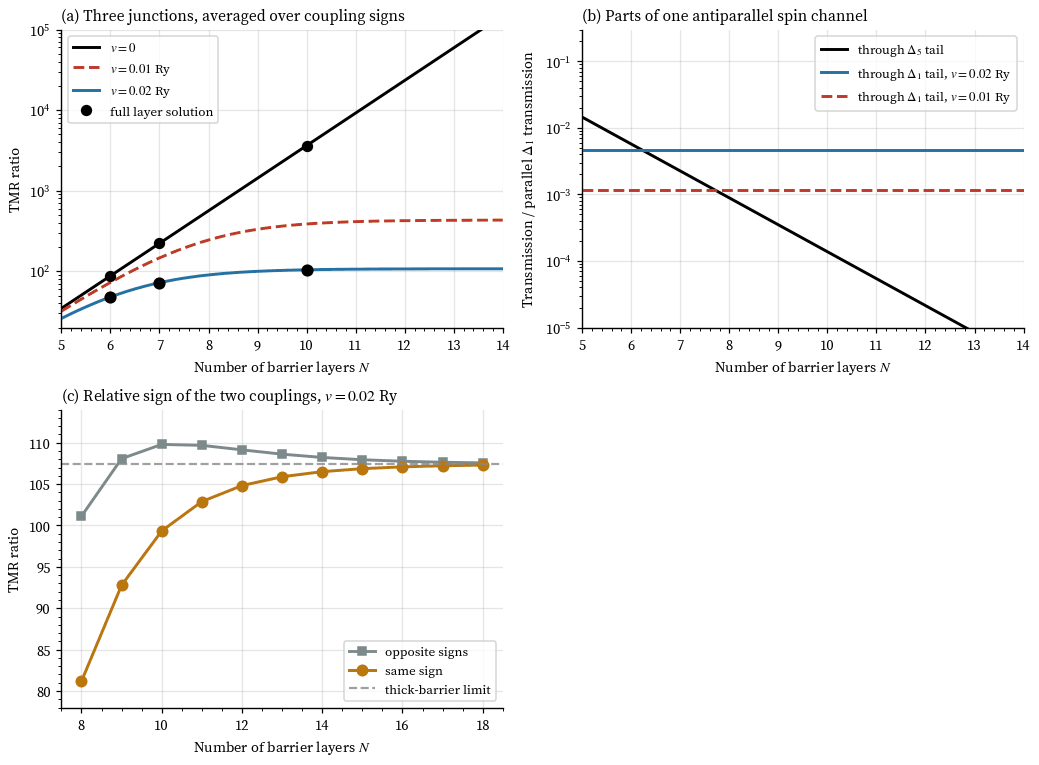

The figure comes from a layer model of a tunnel junction with one $\Delta_1$ and one $\Delta_5$ orbital per layer, round parameters and zero in-plane momentum only. An energy $v$ mixes the orbitals at each interface, and $\mathrm{TMR}=(G_P-G_{AP})/G_{AP}$, with $G_P$ and $G_{AP}$ the parallel and antiparallel conductances.

**Task.** Both junctions in panel (c) have the same $v$. Their antiparallel current has three parts: the $\Delta_1$ tail, the $\Delta_5$ tail, and the interference between them. Using the shapes alone:

1. In which junction, grey or orange, is the interference constructive in the antiparallel state?
2. Which part sets the gap between the two curves, and which pulls their midpoint below the dashed line?

**Reasoning.**

*Start with the decay rates.* In (b), the black line falls to about 0.4 of its value with each added layer. That is the $\Delta_5$ transmission relative to $\Delta_1$, an intensity. An interference term contains the relative amplitude only once, so it should need two layers for the same fall.

*Gap.* In (c), grey and orange are about 10.5 apart at $N=10$ and 4.3 apart at $N=12$. The factor is 0.41 over two layers, so the gap is interference.

*Midpoint.* At $N=9$ the midpoint lies near 100.4, about 7.0 below the dashed line. At $N=10$ it lies near 104.6, about 2.8 below. The factor is 0.4 over one layer, so this is $\Delta_5$ intensity. The size agrees too: at $N=10$ the black line in (b) is about 3% of the blue one, and 2.8 out of 107 is 2.6%.

*Sign.* The parallel current is carried almost entirely by the open majority $\Delta_1$ channel, so interference barely changes it. The lower TMR therefore means the larger $G_{AP}$, and **orange is constructive**.

*The grey hump.* Destructive interference takes $G_{AP}$ below what the $\Delta_1$ tail alone would carry, so the TMR exceeds its thick-barrier limit. Towards thin barriers the $\Delta_5$ intensity grows faster than the interference and wins, which bends the curve down to the left of $N=10$. A TMR above the plateau is thus no sign of a cleaner interface.

**Where the identification stops.** "Same sign" means "constructive" for these electrodes, not as a rule: the interference also depends on the electrodes' own response, which can reverse it. Nor would the exponential approach survive in a wide junction if mixing grows with in-plane momentum. The leading correction then falls only as the inverse of the thickness, and the two-layer test would have to be made on the gap, not on the distance to the plateau.